# The adiabatic switch in the cubic response function

## Premises and the assumption

I use atomic units and the Hamiltonian $H(t)=H_0-\boldsymbol\mu\cdot\mathbf F(t)$, with a real, spatially uniform field. The ground state $|0\rangle$ of $H_0$ is nondegenerate, and I put its energy at zero. The other eigenstates have energies $E_m\ge\Delta>0$, and sums over them include the continuum. The letters $a,b,c,d$ stand both for Cartesian directions and for the dipole components along them, so that $a_{mn}=\langle m|\mu_a|n\rangle$. A bar subtracts the ground-state value: $\bar a=a-a_{00}$.

I write the field as a sum of components $\mathbf F_j e^{-i\omega_j t}$ and work order by order in the amplitudes. The cubic response function $\gamma$, taken symmetric in the three fields, is defined by

$$\langle\mu_a\rangle^{(3)}=\frac16\sum\gamma_{abcd}(-\omega_\sigma;\omega_1,\omega_2,\omega_3)\,F_{1b}F_{2c}F_{3d}\,e^{-i\omega_\sigma t},\qquad \omega_\sigma=\omega_1+\omega_2+\omega_3 .$$

The sum runs over $b,c,d$ and, independently for each of the three fields, over all components. I stay off resonance: each frequency, and each sum of two or three, has a modulus below $\Delta$.

The assumption I examine is the **adiabatic switch**. The field carries a factor $e^{\eta t}$, the system is in $|0\rangle$ at $t\to-\infty$, and the limit $\eta\to0^+$ is taken at the end. To drop it I keep $\eta$ finite, so that every $\omega_j$ has the imaginary part $\eta$. Because the field is real, each component $\omega_j$ has a partner $-\omega_j^*$ with the conjugate amplitude.

## Where the switch enters

Each order of perturbation theory adds one time integral,

$$i\int_{-\infty}^{t}e^{i(E_m-\Omega)t'}\,dt'=\frac{e^{i(E_m-\Omega)t}}{E_m-\Omega},$$

where $\Omega$ is the sum of the frequencies that have acted so far. The switch does two jobs here: a positive $\eta$ removes the contribution of the lower limit, and the limit $\eta\to0^+$ makes $\Omega$ real. I keep the first and give up the second.

In the bra the denominators are $E_m-\Omega^*$, which become $E_m+\Omega$ when I relabel each component by its partner. The three field interactions can be shared between bra and ket in four ways, each with six orderings of the fields. The resulting 24 terms are

$$\gamma_{abcd}=\sum_P\sum_{m,n,p}\frac{\bar a_{0m}\,\bar d_{mn}\,\bar c_{np}\,\bar b_{p0}}{(E_m-\omega_\sigma)(E_n-\omega_1-\omega_2)(E_p-\omega_1)},\tag{1}$$

where $P$ permutes the pairs $(a,-\omega_\sigma)$, $(b,\omega_1)$, $(c,\omega_2)$, $(d,\omega_3)$ and the state sums include the ground state. The bars are allowed because subtracting the ground-state dipole changes the wave function by a phase and the observable by a constant.

Since $\bar a_{00}=\bar b_{00}=0$, the terms with $m=0$ or $p=0$ vanish. The terms with $n=0$ remain, with the denominator $-s$, where $s=\omega_1+\omega_2$. These are the secular terms. For two components with opposite real frequencies $s=2i\eta$, so each such term diverges in the adiabatic limit.

To identify the divergence I take a field $F=F_0e^{\eta t}$ along one axis. The second-order amplitude of the ground state is then

$$\frac{F^2}{-2i\eta}\sum_{n>0}\frac{|\mu_{0n}|^2}{E_n-i\eta}=\frac{i\alpha F^2}{4\eta}+O(\eta^0),\qquad \alpha=2\sum_{n>0}\frac{|\mu_{0n}|^2}{E_n}.$$

The leading term equals $i\int_{-\infty}^t\tfrac12\alpha F^2\,dt'$. The pole is therefore the phase that the Stark shift $-\tfrac12\alpha F^2$ accumulates while the field rises.

## The poles of the secular terms cancel at any rate

I rename the index $p$ of a secular term as $n$, so that its numerator is $a_{0m}d_{m0}c_{0n}b_{n0}$. The permutation that exchanges $a$ with $c$ and $d$ with $b$, followed by $m\leftrightarrow n$, gives a term with the same numerator and the opposite sign of $s$. With $X=E_m-\omega_\sigma$ and $Y=E_n-\omega_1$, I have $E_m-\omega_3=X+s$ and $E_n+\omega_2=Y+s$. The two frequency factors add up to

$$-\frac{1}{sXY}+\frac{1}{s(X+s)(Y+s)}=-\frac{1}{XY(Y+s)}-\frac{1}{X(X+s)(Y+s)} .$$

The same permutation turns the two terms on the right into each other, so under $\sum_P$ I can assign the first of them to the original term. This gives

$$\begin{aligned}\gamma_{abcd}=\sum_P\Bigg\{&\sum_{m,n,p>0}\frac{a_{0m}\,\bar d_{mn}\,\bar c_{np}\,b_{p0}}{(E_m-\omega_\sigma)(E_n-\omega_1-\omega_2)(E_p-\omega_1)}\\&-\sum_{m,n>0}\frac{a_{0m}\,d_{m0}\,c_{0n}\,b_{n0}}{(E_m-\omega_\sigma)(E_n-\omega_1)(E_n+\omega_2)}\Bigg\}.\end{aligned}\tag{2}$$

Every denominator now contains an excitation energy, so (2) is finite at $\omega_1+\omega_2=0$. The pairing is an algebraic identity that holds for complex frequencies as well as real ones. A finite switching rate therefore leaves no term in $1/\eta$ in the dipole, and its effect is to move the arguments of (2) off the real axis.

## The first correction

For real carrier frequencies $\omega_j$, a Taylor expansion of (2) gives

$$\gamma\big|_{\omega_j+i\eta}=\gamma+i\eta\sum_{j=1}^3\frac{\partial\gamma}{\partial\omega_j}+O(\eta^2),$$

where $\omega_\sigma$ follows the three field frequencies in the derivatives.

For the static setting I put all four indices along one axis, call that dipole component $\mu$, and take the matrix elements real. Then $\gamma$ is a symmetric function of the four frequencies $-\omega_\sigma,\omega_1,\omega_2,\omega_3$, whose sum is zero. It is also even, because reversing the order of the four factors in (1) has the same effect as changing the sign of all frequencies. The term linear in $\eta$ thus vanishes at zero carrier frequency, and I need the second order. A symmetric quadratic form is a combination of the squared sum and the sum of squares, which leaves

$$\gamma=\gamma_0+B\,\omega_L^2+O(\omega^4),\qquad \omega_L^2=\omega_\sigma^2+\omega_1^2+\omega_2^2+\omega_3^2 .\tag{3}$$

To find $B$ I define

$$R=\sum_{m>0}\frac{|m\rangle\langle m|}{E_m},\qquad S_k=\langle0|\mu R^k\mu|0\rangle,\qquad T_{ijk}=\langle0|\mu R^i\bar\mu R^j\bar\mu R^k\mu|0\rangle=T_{kji},$$

and expand each denominator of (2) as a geometric series. The zeroth order is

$$\gamma_0=24\,(T_{111}-S_1S_2).\tag{4}$$

The quadratic part of the first sum in (2) is

$$\omega_\sigma^2T_{311}+s^2T_{131}+\omega_1^2T_{113}+\omega_\sigma s\,T_{221}+\omega_\sigma\omega_1T_{212}+s\,\omega_1T_{122},$$

and that of the second sum, before its minus sign, is

$$\left[\omega_\sigma^2+\omega_\sigma(\omega_1-\omega_2)\right]S_2S_3+(\omega_1^2-\omega_1\omega_2+\omega_2^2)\,S_1S_4 .$$

Averaged over the permutations, the square of one of the four frequencies is $\omega_L^2/4$. The product of two different ones averages to $-\omega_L^2/12$, because the square of their total vanishes. In units of $\omega_L^2$, the averages of $s^2$, $\omega_\sigma s$, $\omega_\sigma\omega_1$ and $s\omega_1$ are then $1/3$, $1/6$, $1/12$ and $1/6$. The factors of $S_2S_3$ and $S_1S_4$ average to $1/4$ and $7/12$. Multiplying by 24, I obtain

$$B=2\left(6\,T_{113}+4\,T_{131}+T_{212}+4\,T_{122}-3\,S_2S_3-7\,S_1S_4\right).\tag{5}$$

The ramp $F=F_0e^{\eta t}$ has $\omega_1=\omega_2=\omega_3=i\eta$ and $\omega_\sigma=3i\eta$, so $\omega_L^2=-12\eta^2$. Writing its cubic dipole as $\gamma(\eta)F^3/6$, I have the correction I was after:

$$\gamma(\eta)=\gamma_0\left[1-12\eta^2A+O(\eta^4)\right],\qquad A=\frac{B}{\gamma_0}.\tag{6}$$

The geometric series converge for $3\eta<\Delta$.

For a field made of several components that meet the off-resonance condition, each $\omega_j^2$ in (3) acts as $-d^2/dt^2$ on its own field factor, and $\omega_\sigma^2$ acts in the same way on the product. Through second order in time derivatives,

$$\langle\mu\rangle^{(3)}=\frac{\gamma_0}{6}F^3-\frac B6\left[\frac{d^2F^3}{dt^2}+3F^2\frac{d^2F}{dt^2}\right]=\frac{\gamma_0}{6}F\left[F^2-3A\,\frac{d^2F^2}{dt^2}\right].\tag{7}$$

The correction is thus set by the curvature of the squared field.

## The coefficients for hydrogen

I take a spinless, nonrelativistic electron bound to a fixed point charge $Z$, and begin with $Z=1$. Then $H_0=-\tfrac12\nabla^2-1/r+\tfrac12$, the ground state is $e^{-r}/\sqrt\pi$, and $\Delta=3/8$. With the $z$ axis pointing against the field, $\mu=\bar\mu=z$.

I evaluate $R$ by solving an inhomogeneous equation, which includes the continuum. With $P_l$ the Legendre polynomial in $\cos\theta$,

$$H_0\,r^kP_l|0\rangle=\left\{k\,r^{k-1}-\tfrac12\left[k(k+1)-l(l+1)\right]r^{k-2}\right\}P_l|0\rangle .$$

The polynomial sources $\sum g_kr^k$ needed here give polynomial solutions $\sum f_kr^k$ with

$$f_k=\frac1k\left\{g_{k-1}+\tfrac12\left[(k+1)(k+2)-l(l+1)\right]f_{k+1}\right\}.$$

The recursion starts one degree above the source and runs down to $k=1$ for $l=1$, and to $k=2$ for $l=0$ and $l=2$. For $l=0$ the operator $R$ projects out the ground state, so I subtract the mean of the source and choose the constant term to give the solution zero mean. Means are taken in the ground state, where $\langle r^k\rangle=(k+2)!/2^{k+1}$.

Equations (4) and (5) require three odd vectors, $|u_k\rangle=R^k\mu|0\rangle=u_k(r)\cos\theta\,|0\rangle$ with $k=1,2,3$. The first two radial functions are

$$u_1=\tfrac12r^2+r,\qquad u_2=\tfrac16r^3+\tfrac{11}{12}r^2+\tfrac{11}{6}r .$$

They also require three even vectors, $|\chi\rangle=R\mu|u_1\rangle$, $|\xi\rangle=R|\chi\rangle$ and $|\zeta\rangle=R\mu|u_2\rangle$. I write each even vector in the form $\tfrac13(\chi_0+2\chi_2P_2)|0\rangle$. Since $\cos^2\theta=\tfrac13(1+2P_2)$, both radial parts of the source $\mu|u_k\rangle$ equal $ru_k$. The recursion gives

$$\chi_0=\tfrac18r^4+\tfrac34r^3+\tfrac94r^2-C,\qquad \chi_2=\tfrac18r^4+\tfrac58r^3+\tfrac{15}{16}r^2,$$

with $C$ fixed by $\langle\chi_0\rangle=0$. Further applications of the recursion give $u_3$, $\xi$ and $\zeta$.

The angular integrals make the overlap of two odd vectors $\tfrac13\langle u_ju_k\rangle$. For two even vectors they give, for example, $\langle\chi|\xi\rangle=\tfrac19\langle\chi_0\xi_0\rangle+\tfrac4{45}\langle\chi_2\xi_2\rangle$. The moments of $r$ then yield:

| Quantity | Overlap | Value (a.u.) |
|---|---|---|
| $S_1$ | $\langle0\vert\mu\vert u_1\rangle$ | 2.2500 |
| $S_2$ | $\langle u_1\vert u_1\rangle$ | 5.3750 |
| $S_3$ | $\langle u_1\vert u_2\rangle$ | 13.2917 |
| $S_4$ | $\langle u_2\vert u_2\rangle$ | 33.5868 |
| $T_{111}$ | $\langle\chi\vert\mu\vert u_1\rangle$ | 67.6406 |
| $T_{113}$ | $\langle\chi\vert\mu\vert u_3\rangle$ | 555.3099 |
| $T_{131}$ | $\langle\chi\vert\xi\rangle$ | 366.3218 |
| $T_{122}$ | $\langle\xi\vert\mu\vert u_2\rangle$ | 460.0374 |
| $T_{212}$ | $\langle\zeta\vert\mu\vert u_2\rangle$ | 586.7560 |

From (4), the static value is $\gamma_0$ = 1623.375 − 290.250 = 1333.125, which is 10665/8. From (5), $B$ = 14448.10 − 1486.64 = 12961.46, so that $A$ = 9.7226. In both differences the subtracted number is the finite remainder of the secular terms. Discarding those terms instead of pairing them would overestimate $\gamma_0$ by 21.8% and $B$ by 11.5%.

## How large the correction is

From here on $\gamma_0$ and $A$ denote the hydrogen values. For a nuclear charge $Z$, lengths scale as $1/Z$ and energies as $Z^2$. Each term of (2) has four dipole factors and three denominators, so

$$\gamma(\eta;Z)=Z^{-10}\,\gamma(\eta/Z^2;1)=\frac{\gamma_0}{Z^{10}}\left[1+\delta+O(\eta^4/Z^8)\right],\qquad \delta=-\frac{12\eta^2A}{Z^4},\tag{8}$$

with the coefficient $Z^4|\delta|/\eta^2$ = 116.7. The $Z^{-10}$ law holds at any rate if $\eta/Z^2$ is held fixed. At fixed $\eta$ the correction to $\gamma$ scales as $Z^{-14}$, and to order $\eta^2$ the logarithmic slope becomes $d\ln\gamma/d\ln Z=-10-4\delta$.

I convert to laboratory units through the time $\tau=1/\eta$ in which the field grows by a factor $e$; the atomic unit of time is 0.02419 fs. Every entry below meets the condition $3\eta<\Delta=3Z^2/8$.

| $\tau$ (fs) | $3\eta/\Delta$ for H | $\delta$ for H | $\delta$ for Li²⁺ |
|---|---|---|---|
| 2 | 0.0968 | −0.0171 | −2.11 × 10⁻⁴ |
| 10 | 0.0194 | −6.83 × 10⁻⁴ | −8.43 × 10⁻⁶ |
| 50 | 0.00387 | −2.73 × 10⁻⁵ | −3.37 × 10⁻⁷ |

For hydrogen $|\delta|$ reaches 0.01 at $\tau$ = 2.61 fs, and for the ions this time is shorter by the factor $Z^2$. Since $A$ is positive, the cubic dipole on the ramp falls short of its adiabatic value. By (7) the correction changes sign where $F^2$ has negative curvature, so the cubic dipole exceeds its adiabatic value at a crest of the field.

How fast must the field rise before the adiabatic value fails? I plot the leading correction $|\delta|$ of (8) against $\tau$ for H and Li²⁺, together with the modulus of the relative correction to the linear polarizability $\alpha$ of hydrogen, which I derive next. All three lines fall as $\tau^{-2}$, and in the range shown only the one for the cubic response of hydrogen exceeds 0.01, at rise times below 2.61 fs.

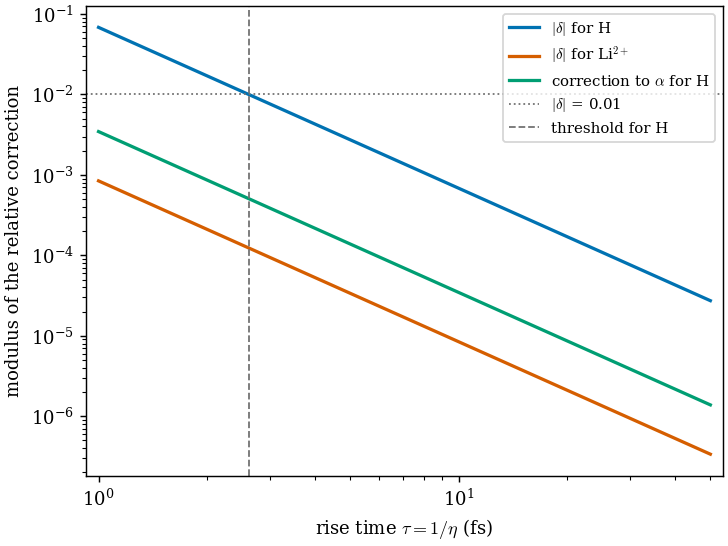

On the same ramp the linear polarizability is

$$\alpha(\eta)=\sum_{n>0}|\mu_{0n}|^2\left[\frac1{E_n-i\eta}+\frac1{E_n+i\eta}\right]=2S_1-2S_3\eta^2+O(\eta^4).$$

Its relative correction in hydrogen is $-(S_3/S_1)\eta^2$, with $S_3/S_1$ = 5.91. The relative correction to $\gamma$ is larger by a factor of 19.8.

The scaling carries over to a model donor in a semiconductor with one isotropic parabolic band and a frequency-independent dielectric constant. I assume an effective mass $m^*$ of 0.2 electron masses and a dielectric constant $\varepsilon$ = 12, and I take $F$ to be the field inside the medium. The Hamiltonian $-\nabla^2/(2m^*)-1/(\varepsilon r)$ has the length unit $\varepsilon/m^*$ and the energy unit $E^*=m^*/\varepsilon^2$, here 37.8 meV. The static value becomes $\gamma_0\,\varepsilon^{10}/m^{*7}$, and the correction becomes $\delta=-12(\eta/E^*)^2A$. For this model a rise time of 5 ps gives $\delta$ = −0.00142, and $|\delta|$ reaches 0.01 at $\tau$ = 1.88 ps.